# Angle conditions of double rotation and dynamic-angle spinning

Dear colleague,

In second order, the central transition of a half-integer quadrupolar nucleus carries anisotropy of rank 2 and of rank 4, and no single spinning angle removes both. The six problems below derive the angles that do, first for double rotation (DOR), then for dynamic-angle spinning (DAS), and apply DOR to a model gate-oxide powder.

**Conventions and premises.** The field lies along $z$, the Zeeman term is $H_Z=-h\nu_0 I_z$ with $\nu_0>0$, and the quadrupole term is

$$H_Q=h\sum_{ij}W_{ij}I_iI_j,\qquad w=\frac{C_Q}{4I(2I-1)},\qquad C_Q=\frac{e^2qQ}{h}.$$

The symmetric, traceless tensor $W$ has principal values $w(\eta-1)$, $-w(\eta+1)$ and $2w$. I take $|w|\ll\nu_0$ and work to second order in $W$. The chemical shift is isotropic. The unit vector $n$ is the field direction as seen from the crystal. The spinning is uniform and slow compared with $\nu_0$, so that at each moment the frequency is the one that belongs to the momentary $n$. A function of $n$ has rank $l$ if it is a combination of the spherical harmonics $Y_{lm}$ with that $l$. Since $P_2$ and $P_4$ are even, $\theta$ and $\pi-\theta$ are equivalent, and all spinning angles are quoted between $0$ and $\pi/2$.

## Problem 1: which ranks occur?

Find the second-order shift of the transition between $m=1/2$ and $m=-1/2$ as a function of $n$. Identify its ranks, its isotropic part, and its full expansion for $\eta=0$.

**Solution.** The diagonal part of $H_Q$ is even in $m$, so it moves both levels equally and drops out of the transition. With

$$V_1=W_{xz}-iW_{yz},\qquad V_2=\tfrac12(W_{xx}-W_{yy})-iW_{xy},$$

the off-diagonal part of $H_Q/h$ is

$$\tfrac12V_1(I_+I_z+I_zI_+)+\tfrac12V_2I_+^2+\text{h.c.}$$

The energy denominators are $E_m-E_{m'}=h\nu_0(m'-m)$. Write $A=I(I+1)$ and $J=A-\tfrac34$. For $m=1/2$:

- The step to $3/2$ gives $+J|V_1|^2/\nu_0$. The step to $-1/2$ has a vanishing matrix element, because $I_z$ enters with $\tfrac12-\tfrac12$.
- The steps to $5/2$ and $-3/2$ together give $\dfrac{|V_2|^2J}{8\nu_0}\left[(A-\tfrac{15}{4})-(A+\tfrac14)\right]=-\dfrac{J|V_2|^2}{2\nu_0}$.

The level $m=-1/2$ moves by the opposite amount. The transition frequency $(E_{-1/2}-E_{1/2})/h$ therefore shifts by

$$\nu^{(2)}=-\frac{J}{\nu_0}\left(2|V_1|^2-|V_2|^2\right).$$

To express this through $n$, use

$$|V_1|^2=n\cdot W^2n-(n\cdot Wn)^2,\qquad \mathrm{Tr}\,W^2=\tfrac32(n\cdot Wn)^2+2|V_1|^2+2|V_2|^2.$$

Eliminating $V_1$ and $V_2$ gives

$$\nu^{(2)}(n)=-\frac{J}{\nu_0}\,B(n),\qquad B(n)=3\,n\cdot W^2n-\tfrac94(n\cdot Wn)^2-\tfrac12\mathrm{Tr}\,W^2 .$$

$B$ is an even polynomial of degree 4 in the components of a unit vector, so its ranks are 0, 2 and 4 for every $\eta$.

For the isotropic part, the averages over the sphere are $\langle n\cdot W^2n\rangle=\tfrac13\mathrm{Tr}\,W^2$ and, because $W$ is traceless, $\langle(n\cdot Wn)^2\rangle=\tfrac2{15}\mathrm{Tr}\,W^2$. Hence

$$B_0=\left(1-\tfrac3{10}-\tfrac12\right)\mathrm{Tr}\,W^2=\tfrac15\mathrm{Tr}\,W^2=\tfrac65w^2\left(1+\tfrac{\eta^2}{3}\right).$$

For $\eta=0$, let $u$ be the cosine of the angle between $n$ and the symmetry axis. Then $n\cdot Wn=w(3u^2-1)$ and $n\cdot W^2n=w^2(1+3u^2)$, so that

$$B=\tfrac94w^2(1-u^2)(9u^2-1)=w^2\left[\tfrac65+\tfrac{24}{7}P_2(u)-\tfrac{162}{35}P_4(u)\right].$$

Both anisotropic coefficients are nonzero. A condition that removes the anisotropy at every site must therefore deal with rank 2 and rank 4 separately.

## Problem 2: what does a rotation do to rank $l$?

A rotor turns about the axis $r$, which makes the angle $\theta$ with the field. Average a rank-$l$ function $f_l(n)$ over one turn. Then treat a rotor inside a rotor.

**Solution.** Seen from the crystal, $n$ runs round a cone about $r$ with half-angle $\theta$. Expand $f_l$ in harmonics whose polar axis is $r$. The average over the azimuth removes all terms with $m\neq0$ and leaves $C\,P_l(\cos\theta)$. At $\theta=0$ the field lies along $r$, and $P_l(1)=1$ gives $C=f_l(r)$. Thus

$$\overline{f_l}=P_l(\cos\theta)\,f_l(r).$$

In DOR, the outer axis $r_1$ makes the angle $\theta_1$ with the field, and the inner axis $r_2$ makes the angle $\theta_2$ with $r_1$. Let the two angular velocities be incommensurate. By Weyl's equidistribution theorem, the long-time average then equals the average over both rotor phases independently. The outer phase carries $n$ round $r_1$ and gives $P_l(\cos\theta_1)f_l(r_1)$. The inner phase carries $r_1$ round $r_2$, which is fixed in the crystal. The result is

$$\overline{f_l}=P_l(\cos\theta_1)\,P_l(\cos\theta_2)\,f_l(r_2).$$

## Problem 3: the DOR angles

Find all pairs $(\theta_1,\theta_2)$ for which the mean frequency is the same for every crystallite.

**Solution.** Problems 1 and 2 require

$$P_2(\cos\theta_1)P_2(\cos\theta_2)=0,\qquad P_4(\cos\theta_1)P_4(\cos\theta_2)=0.$$

Let $p=P_2(\cos\theta)$, so that $\cos^2\theta=(1+2p)/3$. Substitution into $P_4=(35\cos^4\theta-30\cos^2\theta+3)/8$ gives

$$P_4(\cos\theta)=\frac{35p^2-10p-7}{18}.$$

At $p=0$ this equals $-7/18$. The two polynomials have no common zero, so one angle must null $P_2$ and the other must null $P_4$:

$$\cos^2\theta=\tfrac13\quad\text{for }P_2,\qquad \cos^2\theta=\frac{15\pm2\sqrt{30}}{35}\quad\text{for }P_4.$$

The zero of $P_2$ is the magic angle, 54.74°. The zeros of $P_4$ are 30.56° and 70.12°. Because the conditions are products, either rotor may take the magic angle. From here on I give it to the outer one.

The averaging factor $P_l(\cos\theta)$ of a single rotation is plotted against the spinning angle $\theta$ for ranks 2 and 4. The rank-2 curve crosses zero once, at the magic angle of 54.74°, and the rank-4 curve crosses zero once on either side of it. The two curves never vanish at the same angle, so each rank needs a rotation of its own.

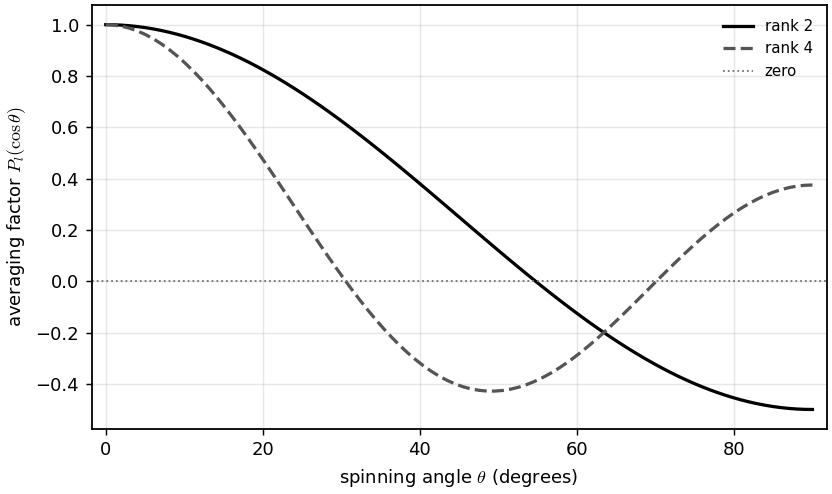

## Problem 4: the DAS angles

One rotor spends the time $t_1$ at $\theta_1$ and then $t_2=kt_1$ at $\theta_2$, with $k>0$. Both times are whole numbers of rotor periods. The central-transition coherence evolves with the same sign in both intervals and gains no phase while the axis is moved. For which $k$ and which angles does the anisotropic phase vanish at the end?

**Solution.** The axis $r$ is fixed in the crystal, so $f_l(r)$ is the same in both intervals. The phase of rank $l$ is proportional to $f_l(r)\,[P_l(\cos\theta_1)+kP_l(\cos\theta_2)]$, and the conditions are

$$P_l(\cos\theta_1)+k\,P_l(\cos\theta_2)=0,\qquad l=2,4.$$

With $p_i=P_2(\cos\theta_i)$, rank 2 gives $p_1=-kp_2$. Put this into the rank-4 condition, using the form of $P_4$ from Problem 3. The linear terms cancel, and what remains is

$$35k(k+1)p_2^2-7(k+1)=0.$$

Therefore

$$p_1=\pm\sqrt{\frac k5},\qquad p_2=\mp\frac1{\sqrt{5k}},\qquad \cos^2\theta_i=\frac{1+2p_i}{3}.$$

Real angles need $-\tfrac12\le p_i\le1$.

- **Upper signs.** $p_1\le1$ gives $k\le5$, and $p_2\ge-\tfrac12$ gives $k\ge\tfrac45$. Here $\theta_1$ lies below the magic angle and $\theta_2$ above it.
- **Lower signs.** The range is $\tfrac15\le k\le\tfrac54$. This is the first family with the two angles exchanged and $k$ replaced by $1/k$.

Solutions thus exist for $\tfrac15\le k\le5$. If the smaller angle comes first, the range is $\tfrac45\le k\le5$. Four members of that family are:

| $k=t_2/t_1$ | $\theta_1$ (degrees) | $\theta_2$ (degrees) |
|---|---|---|
| 4/5 | 39.23 | 90.00 |
| 1 | 37.38 | 79.19 |
| 2 | 29.67 | 69.51 |
| 5 | 0 | 63.43 |

## Problem 5: which inner DOR angle tolerates errors better?

The outer angle is the magic angle plus a small error $\epsilon_1$. The inner angle is a zero of $P_4$ plus a small error $\epsilon_2$. Find the surviving factors of rank 2 and rank 4 to first order.

**Solution.** From $dP_2/d\theta=-3\cos\theta\sin\theta$, the slope at the magic angle is $-\sqrt2$. At the zeros of $P_4$,

$$p=\frac{5\pm3\sqrt{30}}{35},\qquad \frac{dP_4}{d\theta}=\frac{70p-10}{18}\,(-3\cos\theta\sin\theta)=\mp\sqrt{30}\,\cos\theta\sin\theta .$$

The upper sign belongs to the smaller angle. The surviving factors are

$$\text{rank 2:}\quad-\sqrt2\,\epsilon_1\,p,\qquad\qquad \text{rank 4:}\quad\pm\tfrac7{18}\sqrt{30}\,\cos\theta_2\sin\theta_2\;\epsilon_2 .$$

Per radian of error their magnitudes are:

| inner angle (degrees) | rank 2, per $\epsilon_1$ | rank 4, per $\epsilon_2$ |
|---|---|---|
| 30.56 | 0.866 | 0.932 |
| 70.12 | 0.462 | 0.681 |

Both factors are smaller at the larger inner angle.

## Problem 6: DOR of a model gate-oxide powder

Take a powdered model of an aluminium-oxide gate dielectric. All its parameters are assumed: spin $5/2$, a Larmor frequency of 130 MHz, and two sites with $\eta=0$. Site A has $C_Q=$ 4 MHz and a chemical shift of 10 ppm. Site B has $C_Q=$ 6 MHz and a chemical shift of 25 ppm. Shifts are measured relative to $\nu_0$, and lifetime broadening is left out of the model.

(a) Where do the sites appear under single rotation at the magic angle?
(b) Where do their DOR centrebands lie?
(c) How wide does site B become if the outer angle is off by an assumed 0.5°?
(d) A further site, with unknown $C_Q$ and $\eta$, has assumed DOR readings of 4 ppm at 130 MHz and 12 ppm at 195 MHz. What are its chemical shift and its coupling?

**Solution.** For spin $5/2$, $J=8$ and $w=C_Q/40$. Define $\kappa=8w^2/\nu_0^2$, which is 4.73 ppm for A and 10.7 ppm for B.

**(a)** At the magic angle rank 2 vanishes and rank 4 is multiplied by $-7/18$. With $u_r$ the cosine of the angle between the rotor axis and the symmetry axis of the site,

$$\delta=\delta_{cs}-\kappa\left[\tfrac65+\tfrac95P_4(u_r)\right].$$

$P_4$ runs from $-3/7$ to $1$, so each powder pattern extends from $\delta_{cs}-3\kappa$ to $\delta_{cs}-\tfrac37\kappa$:

- A: from -4.2 to 8.0 ppm
- B: from -7.0 to 20.4 ppm

The pattern of A lies wholly inside the pattern of B.

**(b)** With the outer rotor at 54.74° and the inner one at either zero of $P_4$, the isotropic part remains:

$$\delta_{DOR}=\delta_{cs}-\tfrac65\kappa .$$

A lies at 4.32 ppm and B at 12.22 ppm. The two overlapping patterns have become two sharp centrebands, 7.90 ppm apart.

**(c)** The inner angle is exact, so rank 4 stays zero. $P_2$ of the crystallite orientation spans an interval of $3/2$, which gives the residual width

$$\Delta=\tfrac{36}{7}\,\kappa\,|P_2(\cos\theta_1)P_2(\cos\theta_2)| .$$

For site B this is 0.413 ppm with the inner angle at 30.56° and 0.220 ppm with it at 70.12°. Both widths are smaller than the separation found in (b). For this error the larger inner angle gives the narrower line, in accord with Problem 5.

**(d)** For general $\eta$, Problem 1 gives

$$\delta_{DOR}=\delta_{cs}-\frac{S}{\nu_0^2},\qquad S=\frac{3}{500}\,C_Q^2\left(1+\frac{\eta^2}{3}\right).$$

Label the lower and higher Larmor frequencies $\nu_a$ and $\nu_b$. Two readings fix both unknowns:

$$S=\frac{\delta_b-\delta_a}{\nu_a^{-2}-\nu_b^{-2}},\qquad \delta_{cs}=\delta_a+\frac{S}{\nu_a^2}.$$

The chemical shift is 18.4 ppm, and the coupling is $|C_Q|\sqrt{1+\eta^2/3}=$ 6.37 MHz. The centrebands determine this product and leave $C_Q$ and $\eta$ unseparated, because both readings depend on them through $S$ alone.